\section{Contact stiffness and contact depth: limits and scaling}

\paragraph{Premises and scaling.}
Two isotropic, linearly elastic half-spaces touch without friction or adhesion. Slopes are small and the gap $f(r)$ is axisymmetric and convex, with $f(0)=0$. With $E'=E/(1-\nu^2)$ for sample (s) and indenter (i), $1/E^*=1/E'_s+1/E'_i$. Let $h$ be the penetration, $h_f$ its value when contact is lost on unloading, and $\delta=h-h_f$. Dimensional analysis gives $S=dP/dh=E^*a$ times a function of shape, where $a$ is the contact radius. Sneddon's solution fixes that function:
\begin{equation}
g(x)=x\int_0^x\frac{f'(r)\,dr}{\sqrt{x^2-r^2}},\quad \delta=g(a),\quad P=2E^*\int_0^a[\delta-g(x)]\,dx .
\label{eq:sneddon}
\end{equation}
Differentiating $P$, the term from the moving limit vanishes because $\delta=g(a)$. With $A=\pi a^2$ and $H=P/A$,
\begin{equation}
S=2E^*a=\frac{2}{\sqrt\pi}E^*\sqrt A,\qquad \frac{P}{S^2}=\frac{\pi H}{4E^{*2}} .
\label{eq:stiff}
\end{equation}
A flat punch has fixed $a$ and $P=2E^*a\delta$, hence the same $S$. The ratio $P/S^2$ is independent of area if $H$ is.

Let unloading be elastic and the unloaded rim lie at the original surface level. Under load the elastic displacements of the two surfaces at the rim, each into its own body, add up to $\delta-f(a)$. The contact depth $h_c$, the axial distance from tip to rim on the undeformed indenter profile, is therefore
\begin{equation}
h_c=h_{\max}-\varepsilon\frac{P}{S},\qquad \varepsilon=\frac{S[\delta-f(a)]}{P}.
\end{equation}

\paragraph{Shape exponent.}
For $f=Br^n$, $n\ge1$, equation \eqref{eq:sneddon} gives $\delta=c_nf(a)$ and $P/S=n\delta/(n+1)$, so
\begin{equation}
\varepsilon_n=\left(1+\frac1n\right)\left(1-\frac1{c_n}\right),\quad c_n=\frac{\sqrt\pi\,\Gamma(n/2+1)}{\Gamma((n+1)/2)} .
\end{equation}
Thus $\varepsilon_1=2(\pi-2)/\pi$ (cone) and $\varepsilon_2=3/4$ (paraboloid). Expansion at the two ends gives
\begin{equation}
\begin{aligned}
\varepsilon_n&\simeq\varepsilon_1+(n-1)\left[\frac4\pi(1-\ln2)-1+\frac2\pi\right] && (n\to1),\\
\varepsilon_n&\simeq1-\sqrt{\frac{2}{\pi n}} && (n\to\infty).
\end{aligned}
\end{equation}
The value midway between cone and flat punch occurs at $n=$ 19.4.

\paragraph{Rounded cone.}
Take $f=m(\sqrt{b^2+r^2}-b)$ and $\rho=a/b$. Then $\delta=mb\,\rho\arctan\rho$ and
\begin{equation}
\begin{aligned}
P&=E^*mb^2\,\Pi(\rho),\qquad \Pi=(\rho^2-1)\arctan\rho+\rho,\\
\varepsilon&=\frac{2\rho\left(\rho\arctan\rho-\sqrt{1+\rho^2}+1\right)}{\Pi}.
\end{aligned}
\end{equation}
The limits are
\begin{equation}
\begin{aligned}
\rho\ll1:&\quad \Pi\simeq\frac{4}{3}\rho^3\left(1-\frac{2}{5}\rho^2\right), & \varepsilon&\simeq\frac{3}{4}-\frac{1}{5}\left(\frac{\rho}{4}\right)^2,\\
\rho\gg1:&\quad \Pi\simeq\frac{\pi}{2}\rho^2\left(1-\rho^{-2}\right), & \varepsilon&\simeq\varepsilon_1+\frac{2(\pi-3)}{\pi\rho^2}.
\end{aligned}
\end{equation}
Since $H=E^*m\Pi/(\pi\rho^2)$, $P/S^2$ grows as $\rho$ for small contacts and tends to $\pi m/(8E^*)$ for large ones. The leading loads cross at $\rho_\times=$ 1.18, where the full load is 0.695 of their common value. The mean of the two limits of $\varepsilon$ is reached at $\rho=$ 1.48.

The mean pressure first rises in proportion to the contact radius, then bends over around $\rho_\times$ and levels off at the value for a sharp cone, staying below both leading terms. Plotted is $H/(E^*m)=\Pi/(\pi\rho^2)$ against $\rho$, a scaled form that holds for any $E^*$, $m$ and $b$ within the model.

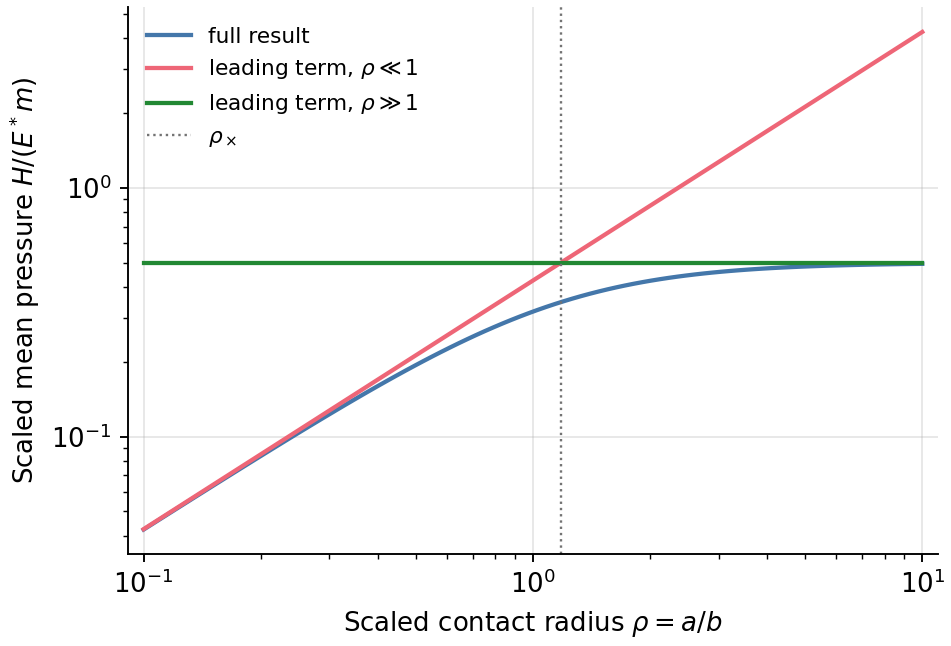

\paragraph{Indenter compliance.}
With $\lambda=E'_s/E'_i$,
\begin{equation}
E^*=\frac{E'_s}{1+\lambda}\simeq
\begin{cases}E'_s(1-\lambda), & \lambda\ll1,\\ E'_i(1-1/\lambda), & \lambda\gg1,\end{cases}
\end{equation}
with crossover at $\lambda=1$.

\paragraph{Tungsten as stiff reference.}
The room-temperature constants compiled by Blaschke are $C_{11}=$ 522.39, $C_{12}=$ 204.37 and $C_{44}=$ 160.58 GPa. The ratio $2C_{44}/(C_{11}-C_{12})$ is 1.010; isotropy requires 1. We model the sample as isotropic with the Voigt averages $\kappa=(C_{11}+2C_{12})/3$ and $G=(C_{11}-C_{12}+3C_{44})/5$:
\begin{equation}
E'_s=\frac{4G(3\kappa+G)}{3\kappa+4G},
\end{equation}
which is 444 GPa. An assumed indenter modulus $E'_i=$ 1150 GPa gives $\lambda=$ 0.386 and $E^*=$ 321 GPa. The indenter contributes the fraction $\lambda/(1+\lambda)$ of $1/E^*$, here 27.9\%. The first-order value $E'_s(1-\lambda)$ lies below $E^*$ by the fraction $\lambda^2$, or 14.9\%.

For an assumed unloading gap with $m=$ 0.03 and $b=$ 200 nm, the crossover $\rho_\times$ gives:
\begin{center}
\begin{tabular}{ll}
contact radius $a$ & 236 nm\\
load $P$ & 0.582 mN\\
stiffness $S$ & 1.51 × 10⁵ N/m\\
mean pressure $H$ & 3.34 GPa\\
combined rim displacement $\varepsilon P/S$ & 2.86 nm
\end{tabular}
\end{center}
Subtracting the last entry from $h_{\max}$ gives $h_c$ for this model contact.